\section*{Two exchange couplings, three spins, one qubit}

\textbf{Student.} A hybrid qubit puts three electrons into a silicon double dot. Where do I find one qubit in that, and how can two exchange couplings steer it?

\textbf{Lecturer.} Start from a model. The left dot holds two electrons in two different orbitals, called 1 and 2. The right dot holds one electron in orbital 3. Each orbital stays singly occupied, and $\mathbf S_i$ is the spin in orbital $i$, in units of $\hbar$. The couplings are energies, and the Hamiltonian is
\begin{equation}
H=J_{12}\,\mathbf S_1\cdot\mathbf S_2+J_{23}\,\mathbf S_2\cdot\mathbf S_3 .
\label{ham}
\end{equation}
So $J_{12}$ acts inside the left dot and $J_{23}$ acts between the dots. For now $J_{13}=0$.

\textbf{Student.} Three spins have eight states. Why may I keep two?

\textbf{Lecturer.} Each scalar product $\mathbf S_i\cdot\mathbf S_j$ is unchanged when all spins are rotated together, so $H$ conserves the total spin $S$ and its component $S_z$. Fix $S_z=+1/2$. Three product states have this value, each with one spin down. One combination of them belongs to $S=3/2$, and the other two have $S=1/2$. Those two are the qubit, and $H$ does not lead out of them.

\textbf{Student.} And what are we going to prove?

\textbf{Lecturer.} That in a suitable basis of these two states
\begin{equation}
H=-\frac{J_{12}+J_{23}}{4}+\frac{J_{12}+J_{23}}{4}\,\sigma_z+\frac{\sqrt3}{4}\,(J_{12}-J_{23})\,\sigma_x ,
\label{qubit}
\end{equation}
that the two couplings rotate the qubit about axes 120 degrees apart, and that the level splitting is
\begin{equation}
E=\sqrt{J_{12}^2+J_{23}^2-J_{12}J_{23}} .
\label{split}
\end{equation}

\section*{First derivation: follow the flipped spin}

\textbf{Lecturer.} Let $|d_i\rangle$ be the state with the spin in orbital $i$ down and the other two up. Write
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\frac12\left(S_i^+S_j^-+S_i^-S_j^+\right).
\end{equation}
A parallel pair gives $1/4$. An antiparallel pair gives $-1/4$ on the diagonal and $1/2$ for exchanging its two spins. Now subtract the constant $(J_{12}+J_{23})/4$ and call the rest $K$. In the order $d_1,d_2,d_3$ it is
\begin{equation}
K=\frac12\left(\begin{array}{ccc}
-J_{12}&J_{12}&0\\
J_{12}&-J_{12}-J_{23}&J_{23}\\
0&J_{23}&-J_{23}
\end{array}\right).
\label{kmat}
\end{equation}

\textbf{Student.} Why does the middle entry contain both couplings?

\textbf{Lecturer.} If spin 2 is down, it is antiparallel to both neighbours. If spin 1 is down, the pair 2 and 3 is parallel, and after the subtraction that pair contributes zero.

\textbf{Student.} That is a cubic eigenvalue problem. Do I have to solve a cubic?

\textbf{Lecturer.} No, because one root is visible. Every row of $K$ sums to zero, so $(1,1,1)$ has eigenvalue zero. This fully symmetric combination is the $S=3/2$ state. Expanding the determinant gives
\begin{equation}
\det(\lambda-K)=\lambda\left[\lambda^2+(J_{12}+J_{23})\lambda+\frac34J_{12}J_{23}\right].
\end{equation}
The bracket holds the two qubit levels:
\begin{equation}
\lambda_\pm=-\frac{J_{12}+J_{23}}2\pm\frac12\sqrt{(J_{12}+J_{23})^2-3J_{12}J_{23}} .
\end{equation}
Their difference is the square root, and multiplying out what stands under it gives (\ref{split}).

\textbf{Student.} Eigenvalues tell me nothing about axes.

\textbf{Lecturer.} For those we need a basis. Both vectors must be orthogonal to $(1,1,1)$. Take
\begin{equation}
|0\rangle=\frac{|d_1\rangle-|d_3\rangle}{\sqrt2},\qquad
|1\rangle=\frac{2|d_2\rangle-|d_1\rangle-|d_3\rangle}{\sqrt6},
\label{basis}
\end{equation}
with $\sigma_z=+1$ on $|0\rangle$. In $|0\rangle$ spins 1 and 3 form a singlet, and in $|1\rangle$ they form a triplet.

The part of $K$ that carries $J_{12}$ is $-\frac12J_{12}\,uu^{T}$ with $u=(1,-1,0)$. The overlaps of $u$ with $|0\rangle$ and $|1\rangle$ are $1/\sqrt2$ and $-\sqrt{3/2}$. Hence this part becomes
\begin{equation}
-\frac{J_{12}}2\left(\begin{array}{cc}\frac12&-\frac{\sqrt3}2\\[2pt]-\frac{\sqrt3}2&\frac32\end{array}\right)
=J_{12}\left(-\frac12+\frac14\sigma_z+\frac{\sqrt3}4\sigma_x\right).
\end{equation}
For $J_{23}$ the vector is $(0,1,-1)$, with overlaps $1/\sqrt2$ and $+\sqrt{3/2}$. The sign of the $\sigma_x$ term is therefore reversed. Add the two parts, restore the constant $(J_{12}+J_{23})/4$, and (\ref{qubit}) is there.

\textbf{Student.} Now the axes, please.

\textbf{Lecturer.} Apart from the constant, (\ref{qubit}) reads
\begin{equation}
\frac12\left(J_{12}\,\mathbf a_{12}+J_{23}\,\mathbf a_{23}\right)\cdot\boldsymbol\sigma,\qquad
\mathbf a_{12}=\left(\frac{\sqrt3}2,0,\frac12\right),\quad
\mathbf a_{23}=\left(-\frac{\sqrt3}2,0,\frac12\right).
\label{axes}
\end{equation}
Both are unit vectors, and $\mathbf a_{12}\cdot\mathbf a_{23}=-\frac34+\frac14=-\frac12$. The angle between them is $2\pi/3$, which is 120 degrees. With $J_{12}$ alone switched on for a time $t$, the Bloch vector turns about $\mathbf a_{12}$ by the angle $J_{12}t/\hbar$.

\textbf{Student.} Two lines that cross at 120 degrees also cross at 60 degrees. Why quote the larger angle?

\textbf{Lecturer.} Because the axes have directions. Each arrow is fixed by the sense of rotation that a positive coupling produces. Reversing one arrow would mean reversing the sign of that coupling.

\section*{Second derivation: the algebra of swaps}

\textbf{Student.} I might have made a sign error in those overlaps. Can I get the result without a single matrix element?

\textbf{Lecturer.} Yes. Let $P_{ij}$ swap the spin states of orbitals $i$ and $j$. From $(\mathbf S_i+\mathbf S_j)^2=\frac32+2\,\mathbf S_i\cdot\mathbf S_j$, the scalar product is $-3/4$ in a singlet and $1/4$ in a triplet. The swap is $-1$ in a singlet and $+1$ in a triplet. Both facts together give
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=\frac12P_{ij}-\frac14 .
\label{dirac}
\end{equation}
Next, square the total spin:
\begin{equation}
\mathbf S^2=\frac94+2\sum_{i<j}\mathbf S_i\cdot\mathbf S_j=\frac34+P_{12}+P_{23}+P_{13}.
\end{equation}
For $S=1/2$ the left side is $3/4$. Within the qubit, therefore,
\begin{equation}
P_{12}+P_{23}+P_{13}=0 .
\label{sum}
\end{equation}

\textbf{Student.} That looks too short to contain an angle.

\textbf{Lecturer.} Square it in the form $P_{12}+P_{23}=-P_{13}$. Each swap squares to one, so
\begin{equation}
P_{12}P_{23}+P_{23}P_{12}=-1 .
\label{anti}
\end{equation}
The swaps also have equal traces, since $P_{12}=P_{13}P_{23}P_{13}$ and $P_{13}=P_{12}P_{23}P_{12}$. By (\ref{sum}) these traces add to zero, so each one vanishes. A traceless Hermitian operator on two states whose square is one has the form $\mathbf p\cdot\boldsymbol\sigma$ with a real unit vector $\mathbf p$. The anticommutator of two such operators is $2\,\mathbf p\cdot\mathbf p'$. Equation (\ref{anti}) then says $\mathbf p_{12}\cdot\mathbf p_{23}=-1/2$, which is the angle $2\pi/3$ again.

\textbf{Student.} And the splitting?

\textbf{Lecturer.} By (\ref{dirac}), $H$ equals $-(J_{12}+J_{23})/4$ plus $h=\frac12(J_{12}P_{12}+J_{23}P_{23})$. Squaring $h$ and using (\ref{anti}) gives
\begin{equation}
h^2=\frac14\left(J_{12}^2+J_{23}^2-J_{12}J_{23}\right).
\end{equation}
Since $h$ is traceless, its two eigenvalues are opposite, and they are plus and minus half of the $E$ in (\ref{split}).

\textbf{Student.} You still owe me the factor $\sqrt3/4$.

\textbf{Lecturer.} Form the sum $Z=P_{12}+P_{23}$ and the difference $D=P_{12}-P_{23}$. With (\ref{anti}),
\begin{equation}
Z^2=2-1=1,\qquad D^2=2+1=3,\qquad ZD+DZ=2\left(P_{12}^2-P_{23}^2\right)=0 .
\end{equation}
So $Z$ and $D/\sqrt3$ are anticommuting Hermitian operators with square one, and a basis exists in which they are $\sigma_z$ and $\sigma_x$. Rewriting $h$ as
\begin{equation}
h=\frac{J_{12}+J_{23}}4\,Z+\frac{J_{12}-J_{23}}4\,D
\end{equation}
reproduces (\ref{qubit}). Because $Z=-P_{13}$, the state with $\sigma_z=+1$ is the singlet of spins 1 and 3, as in (\ref{basis}).

\section*{Putting the result to work}

\textbf{Student.} If $J_{12}$ already rotates the qubit, can I flip $|1\rangle$ into $|0\rangle$ with that coupling alone?

\textbf{Lecturer.} No. A rotation by $\phi$ about $\mathbf a_{12}$ is $\cos\frac\phi2-i\sin\frac\phi2\,\mathbf a_{12}\cdot\boldsymbol\sigma$, so the transferred probability is $\frac34\sin^2\frac\phi2$. It cannot exceed $3/4$.

Follow with a rotation by $\phi'$ about $\mathbf a_{23}$. The amplitude for remaining in $|1\rangle$ is then
\begin{equation}
\cos\frac\phi2\cos\frac{\phi'}2+\frac12\sin\frac\phi2\sin\frac{\phi'}2+\frac i2\sin\frac{\phi+\phi'}2 .
\end{equation}
Choose $\phi'=2\pi-\phi$ to remove the imaginary part. The real part vanishes when $\tan^2\frac\phi2=2$, which means $\cos\phi=-1/3$ and $\phi=109$ degrees. Two pulses complete the flip. If each pulse uses the same coupling strength $J>0$, their total duration is $2\pi\hbar/J$. For an assumed $J$ of 0.004 meV this is 1.03 ns.

\textbf{Student.} What changes if both couplings stay on?

\textbf{Lecturer.} Set $J_{12}=J_{23}=J$. The $\sigma_x$ term disappears and the splitting is $J$. With the same assumed value, the transition frequency $J/h_{\mathrm P}$ is 0.967 GHz, where $h_{\mathrm P}=2\pi\hbar$. Now modulate the couplings in opposite directions:
\begin{equation}
J_{12}=J+\frac\delta2\cos\omega t,\qquad J_{23}=J-\frac\delta2\cos\omega t .
\end{equation}
Their sum is constant, and their difference is $\delta\cos\omega t$. The drive is therefore $\frac{\sqrt3}4\delta\cos\omega t\,\sigma_x$, purely transverse, and it is resonant at $\omega=J/\hbar$.

\textbf{Student.} How fast does it flip the qubit?

\textbf{Lecturer.} In the frame rotating at $\omega$ about $z$, $\sigma_x$ becomes $\sigma_x\cos\omega t-\sigma_y\sin\omega t$. Adopt the rotating-wave approximation and replace the drive by its average over one period. That average is $\frac{\sqrt3}8\delta\,\sigma_x$, so a flip takes
\begin{equation}
t_\pi=\frac{4\pi\hbar}{\sqrt3\,\delta} .
\end{equation}
For an assumed modulation $\delta$ of 0.0004 meV this is 11.9 ns.

\textbf{Student.} Suppose the coupling inside the left dot is fixed, and I can tune $J_{23}$ alone?

\textbf{Lecturer.} Then $J_{23}=J+\delta\cos\omega t$ gives a transverse term $-\frac{\sqrt3}4\delta\cos\omega t\,\sigma_x$ and also a longitudinal one, $\frac14\delta\cos\omega t\,\sigma_z$. The transverse amplitude is larger by the factor $\sqrt3$.

A static mismatch tilts the axis as well. Leave $J_{12}$ at 0.004 meV and assume $J_{23}$ is 0.006 meV. Equation (\ref{split}) gives a frequency of 1.28 GHz, and (\ref{qubit}) puts the rotation axis 19.1 degrees away from $z$.

\textbf{Student.} Orbitals 1 and 2 share a dot. Why should the electron in the other dot couple to one of them and ignore the other?

\textbf{Lecturer.} That was a premise, and the swap algebra lets us drop it. Add $\frac12J_{13}P_{13}$ to $h$. By (\ref{sum}), each pair of different swaps has anticommutator $-1$, so
\begin{equation}
E^2=J_{12}^2+J_{23}^2+J_{13}^2-J_{12}J_{23}-J_{23}J_{13}-J_{13}J_{12} .
\end{equation}
At $J_{12}=J_{23}=J$ the splitting becomes $|J-J_{13}|$. The third coupling enters at first order there, and three equal couplings leave no splitting at all.

The splitting passes through a minimum as $J_{23}$ grows, and a larger $J_{13}$ makes this minimum deeper and shifts it towards $J_{23}=J_{12}$. The curves show $E/J_{12}$ against $J_{23}/J_{12}$ at fixed $J_{12}$, for $J_{13}=0$, $J_{12}/4$ and $J_{12}/2$. On the vertical line, where $J_{23}=J_{12}$, equal steps in $J_{13}$ lower the splitting by equal amounts.

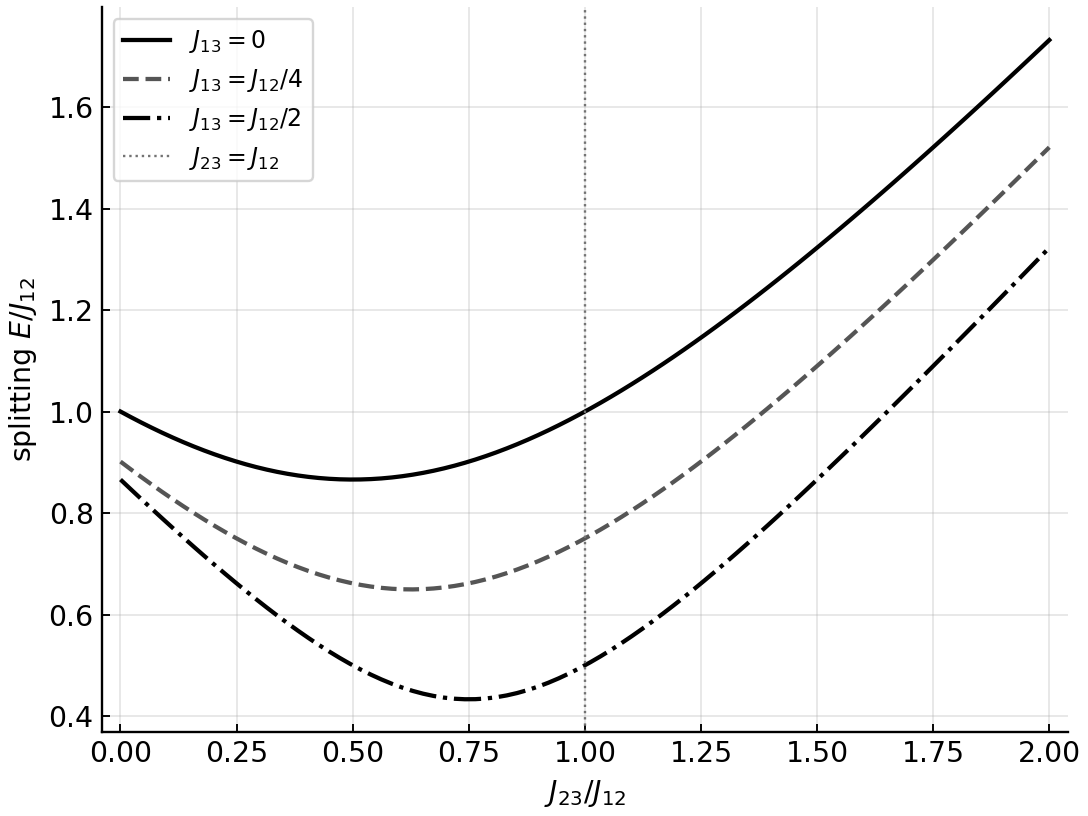

\section*{What each route assumes}

\textbf{Student.} Both routes began with the same Hamiltonian. In what sense are they independent?

\textbf{Lecturer.} In their steps, not in their physical model. Both assume three singly occupied orbitals, isotropic exchange as in (\ref{ham}), and no term that changes the total spin. A uniform magnetic field along $z$ with one common $g$ factor is allowed, because it shifts both qubit states equally.

The first route assumes in addition a fixed $S_z=+1/2$ and works with explicit product states. Its matrix needs conservation of $S_z$. Conservation of $S$ enters when $(1,1,1)$ is split off.

The second route assumes spins of one half, through (\ref{dirac}), and a total spin of one half, through (\ref{sum}). It makes no use of the sign of $S_z$, so it covers $S_z=-1/2$ without a change.

\textbf{Student.} Then what happens if the Zeeman energy differs between orbitals?

\textbf{Lecturer.} The flipped spin acquires an energy $w_i$ in orbital $i$, and the first route adds $w_1,w_2,w_3$ to the diagonal of (\ref{kmat}). Acting on $(1,1,1)$, the new matrix gives $(w_1,w_2,w_3)$. Unless the three energies are equal, the symmetric state is no longer an eigenstate, and $S=1/2$ mixes with $S=3/2$. The three-state matrix remains usable, but its reduction to two states fails. The second route loses its starting point (\ref{sum}) for the same reason. Equations (\ref{qubit}) and (\ref{split}) therefore hold under the common premises, with equal Zeeman energies and $J_{13}=0$.